# Gate delay and body history in a fully depleted inverter

An inverter built on fully depleted silicon-on-insulator has a floating body under each gate. If the body carries a different charge at a later switching event than at the first, the threshold voltage differs too, and so does the delay. This guide derives the fractional change of delay twice, by two different methods. At each **Predict** line, cover the text below and write down your answer first.

## Setting and sign conventions

Consider the falling output edge, which the n-channel transistor drives. Its source is grounded. The charge state of its floating body is described by one effective body voltage $V_B$, measured from the source, so $V_{BS}=V_B$. During one output transition $V_B$ is held fixed; between the first and a later transition it may change.

Subscript 1 marks the first switching event and subscript 2 the later one:

$$
\Delta V_B=V_{B2}-V_{B1},\qquad
\frac{\Delta t}{t_1}=\frac{t_2-t_1}{t_1}.
$$

A negative $\Delta t/t_1$ means that the later event is faster. The supply $V_{DD}$ is the same for both events, and the body sensitivity of the threshold at this fixed supply is

$$
\lambda=-\frac{dV_T}{dV_{BS}} .
$$

For the transistor treated here $\lambda>0$, so a higher body voltage means a lower threshold. The delay follows

$$
t=K\,\frac{V_{DD}}{(V_{DD}-V_T)^a},\qquad V_{DD}>V_T,
$$

where $K$ and $a$ are positive and do not depend on $V_B$. The difference $V_{DD}-V_T$ is called the overdrive, and its value at the first event is

$$
U=V_{DD}-V_{T1}.
$$

The result to be derived, to first order in $\Delta V_B$, is

$$
\boxed{\frac{\Delta t}{t_1}\simeq-\frac{a\,\lambda\,\Delta V_B}{V_{DD}-V_{T1}}}
$$

**Predict.** The body voltage is higher at the later event. Is the later event faster or slower?

It is faster. A higher $V_B$ lowers $V_T$, a lower $V_T$ raises the overdrive, and the overdrive stands in the denominator of the delay. This fixes the sign. The two derivations supply the size.

## Route 1: differentiate the logarithm of the delay

This route takes the delay law as its starting point and follows an infinitesimal change through it.

### Step 1. Turn the product into a sum

The fractional change of a positive quantity is the change of its logarithm, to first order. Take the logarithm of the delay, with each quantity divided by a fixed unit so that the logarithms have pure numbers as arguments:

$$
\ln t=\ln K+\ln V_{DD}-a\ln(V_{DD}-V_T).
$$

**Predict.** The body voltage changes at fixed supply. Which of the three terms on the right change?

The last one does. $K$ is independent of $V_B$ by premise, and $V_{DD}$ is fixed. The factor $V_{DD}$ in the numerator of the delay therefore leaves no trace in the fractional change.

### Step 2. Differentiate with respect to the threshold

The derivative of $\ln(V_{DD}-V_T)$ with respect to $V_T$ is $-1/(V_{DD}-V_T)$. The term carries the factor $-a$, so the two minus signs cancel:

$$
\frac{\partial\ln t}{\partial V_T}=+\frac{a}{V_{DD}-V_T}.
$$

A higher threshold lengthens the delay, as the positive sign says.

### Step 3. Go from threshold to body voltage

**Predict.** What factor connects a change of $V_T$ to a change of $V_B$, and what is its sign?

The source is grounded, so $dV_{BS}=dV_B$, and the definition of $\lambda$ gives $dV_T=-\lambda\,dV_B$. The chain rule then yields

$$
\frac{d\ln t}{dV_B}
=\frac{\partial\ln t}{\partial V_T}\,\frac{dV_T}{dV_B}
=-\frac{a\lambda}{V_{DD}-V_T}.
$$

### Step 4. Return to the fractional change

Since $d\ln t/dV_B=(1/t)\,dt/dV_B$, the derivative of the delay at the first event is

$$
\left.\frac{dt}{dV_B}\right|_1=-\frac{a\lambda}{U}\,t_1 .
$$

By the definition of the derivative,

$$
t_2=t_1+\left.\frac{dt}{dV_B}\right|_1\Delta V_B+o(\Delta V_B),
$$

where $o(\Delta V_B)$ stands for a remainder that vanishes faster than $\Delta V_B$. Subtract $t_1$ and divide by $t_1$:

$$
\frac{\Delta t}{t_1}=-\frac{a\lambda\,\Delta V_B}{U}+o(\Delta V_B).
$$

This is the boxed result. The derivative fixes the first-order term but does not give the size of the remainder for a finite $\Delta V_B$. The second route does.

## Route 2: balance the charge and squeeze the ratio

This route starts from the output node and compares two finite delays. It differentiates neither the delay nor its logarithm.

### Step 1. Count the charge that must leave the output

A constant capacitance $C$ loads the output, which starts at $V_{DD}$. At time zero the input steps from ground to $V_{DD}$, and the p-channel transistor is off from then on. The delay is the time until the output has fallen to $V_{DD}/2$.

**Predict.** How much charge leaves the capacitor during the delay, and does it depend on the body voltage?

The capacitor voltage falls by $V_{DD}/2$, so the charge is

$$
Q=\frac{C\,V_{DD}}{2}.
$$

It contains no body voltage. The first and the later event remove the same charge.

### Step 2. Put in the transistor current

Let the n-channel transistor stay in saturation until the output reaches $V_{DD}/2$, with the constant current

$$
I=B\,(V_{DD}-V_T)^a,
$$

where $B$ does not depend on $V_B$. A constant current removes $Q$ in the time $Q/I$:

$$
t=\frac{Q}{I}=\frac{C}{2B}\,\frac{V_{DD}}{(V_{DD}-V_T)^a}.
$$

The circuit has thus produced the delay law, with $K=C/(2B)$.

### Step 3. Compare the two events

Equal charge means $I_1t_1=I_2t_2$, so the delays stand in the inverse ratio of the currents. Let $V_T$ fall along a straight line of slope $-\lambda$ between the two body voltages. The threshold then changes by $-\lambda\,\Delta V_B$, and the overdrive changes from $U$ to $U+\lambda\,\Delta V_B$.

**Predict.** Write $t_2/t_1$ in terms of $a$ and a single dimensionless variable.

Define the fractional change of the overdrive,

$$
x=\frac{\lambda\,\Delta V_B}{U}.
$$

Then

$$
r=\frac{t_2}{t_1}=\frac{I_1}{I_2}=\left(\frac{U}{U+\lambda\,\Delta V_B}\right)^a=(1+x)^{-a}.
$$

The later event also needs a positive overdrive, which means $x>-1$.

### Step 4. Find an upper bound

Bernoulli's inequality states that

$$
(1+y)^a\ge1+ay\qquad\text{for }a\ge1,\ y\ge-1.
$$

Set $y=x$ and let $x$ be small enough that $1+ax>0$. Taking reciprocals reverses the inequality:

$$
r=\frac{1}{(1+x)^a}\le\frac{1}{1+ax}.
$$

Subtract 1 from both sides:

$$
r-1\le-\frac{ax}{1+ax}.
$$

### Step 5. Find a lower bound

**Predict.** Bernoulli's inequality bounds a power from below. How can $r$ itself be written as a power with the positive exponent $a$?

Use the reciprocal as the base:

$$
\frac{1}{1+x}=1-\frac{x}{1+x},
\qquad
r=\left(1-\frac{x}{1+x}\right)^a .
$$

Now set $y=-x/(1+x)$. Because $1+y=1/(1+x)$ is positive, $y>-1$ and the inequality applies:

$$
r\ge1-\frac{ax}{1+x}.
$$

### Step 6. Close the squeeze

The two bounds together enclose the fractional change of delay:

$$
-\frac{ax}{1+x}\ \le\ \frac{\Delta t}{t_1}\ \le\ -\frac{ax}{1+ax}.
$$

Divide by $x$. For positive $x$ the order of the bounds stays, and for negative $x$ it reverses. In both cases the outer expressions are $-a/(1+x)$ and $-a/(1+ax)$, and both tend to $-a$ as $x\to0$. The quotient between them must do the same:

$$
\lim_{x\to0}\frac{1}{x}\,\frac{\Delta t}{t_1}=-a .
$$

Hence $\Delta t/t_1\simeq-ax$ to first order. Inserting $x=\lambda\,\Delta V_B/U$ gives

$$
\frac{\Delta t}{t_1}\simeq-\frac{a\lambda\,\Delta V_B}{V_{DD}-V_{T1}},
$$

which is the boxed result again.

### Step 7. Read off the error

**Predict.** Does the linear formula overstate or understate a speed-up?

Add $ax$ to all three parts of the squeeze:

$$
\frac{ax^2}{1+x}\ \le\ \frac{\Delta t}{t_1}+ax\ \le\ \frac{a^2x^2}{1+ax}.
$$

For $x\neq0$ the left bound is positive, so the finite change lies above the linear value $-ax$. When $x>0$ both are negative, and the linear formula overstates the speed-up. When $x<0$ both are positive, and it understates the slow-down.

## The low-power inverter in numbers

Take a model inverter at a supply of 0.7 V. Its parameters are assumed: a first-event threshold of 0.3 V, an exponent $a$ of 1.3, a body sensitivity $\lambda$ of 0.2, and a body-voltage difference $\Delta V_B$ of 30 mV. All results below belong to this model.

The overdrive at the first event is 0.400 V. The threshold changes by −6 mV, and the fractional change of the overdrive is $x$ = 0.0150. The linear formula gives

$\Delta t/t_1$ = −1.95 %.

The finite ratio $(1+x)^{-a}-1$ gives −1.917 %. It lies between the bounds of Route 2, which are −1.921 % and −1.913 %.

How far can the linear formula be trusted when the overdrive changes by more than in this model? The plot shows the finite and the linear change of delay against $x$, with the exponent held at $a$ = 1.3. The curves touch at $x=0$ and nearly coincide at the model inverter's value, but farther out the finite change rises clearly above the line on both sides.

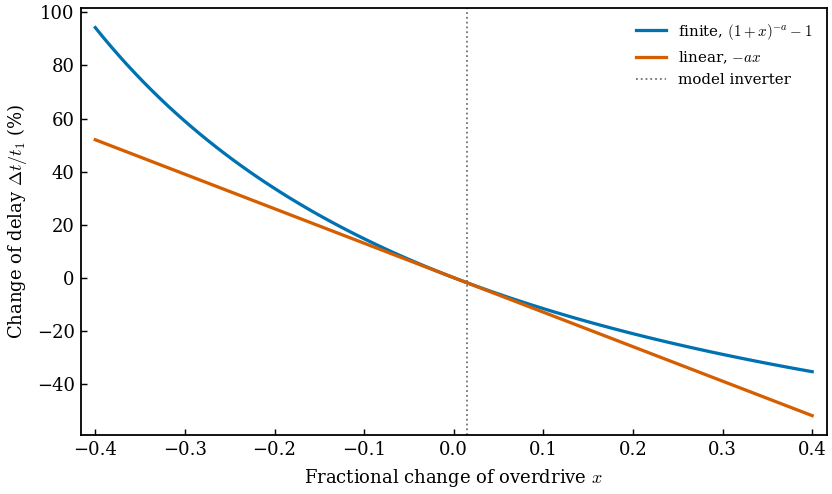

**Predict.** A second inverter runs at 0.9 V with the same body difference. Let it also have the same $V_{T1}$, $\lambda$ and $a$. Which of the two has the larger fractional change of delay?

The numerator $a\lambda\,\Delta V_B$ is common to both, so the fractions stand in the inverse ratio of the overdrives:

$$
\frac{(\Delta t/t_1)_{\text{low}}}{(\Delta t/t_1)_{\text{high}}}
=\frac{V_{DD,\text{high}}-V_{T1}}{V_{DD,\text{low}}-V_{T1}} .
$$

| Supply (V) | Overdrive (V) | Linear change of delay (%) |
|---|---|---|
| 0.7 | 0.400 | −1.95 |
| 0.9 | 0.600 | −1.30 |

The low-power inverter has the larger fractional change, by a factor of 1.50. The ratio of the supplies themselves is 1.29. The ratio of the overdrives is larger than that of the supplies, because the same positive threshold is subtracted from each supply.

## Two checks to do yourself

**Check 1.** At the lower supply, reverse the body difference but keep its magnitude. Predict the sign of the change, and whether the finite change is larger or smaller than the linear one.

*Answer.* Now $x$ is negative and the later event is slower. The linear formula gives 1.95 %, and the finite ratio gives 1.98 %. The finite slow-down is the larger, as Step 7 of Route 2 requires.

**Check 2.** At the lower supply, which body difference shortens the delay by 1 % according to the linear formula?

*Answer.* Set $\Delta t/t_1=-g$, where $g$ is the required fractional reduction, and solve for the body difference:

$$
\Delta V_B=\frac{g\,U}{a\lambda}.
$$

For the model inverter this is 15.4 mV. The difference is positive, since a speed-up needs a lower threshold and therefore a higher body voltage.

## What each route assumes

**Both routes** assume that one effective body voltage describes the floating body and stays fixed during a transition. Both take the supply to be the same at the two events, and the overdrive to be positive.

**Route 1** assumes:

- The delay law holds as stated. Its circuit origin is not needed.
- $K$ and $a$ do not depend on $V_B$. If $K$ did vary, Step 1 would add the term $\Delta V_B\,d\ln K/dV_B$ to the fractional change.
- $V_T$ is differentiable with respect to $V_B$ at the first event, and $\lambda$ is taken there.
- $\Delta V_B$ is small, in the sense of a first-order expansion. No condition $a\ge1$ enters.

**Route 2** assumes:

- The load capacitance is constant, the input is a step, and the p-channel transistor carries no current during the fall.
- The n-channel current keeps the value $B(V_{DD}-V_T)^a$ until the output reaches half the supply, and neither $B$ nor $a$ depends on $V_B$.
- $V_T$ follows a straight line between the two body voltages.
- $a\ge1$, $x>-1$ and $1+ax>0$, as the two uses of Bernoulli's inequality require.

Route 1 thus needs less about the circuit and yields the first-order term. Route 2 needs more, and in return it derives the delay law and encloses the change for a finite body difference.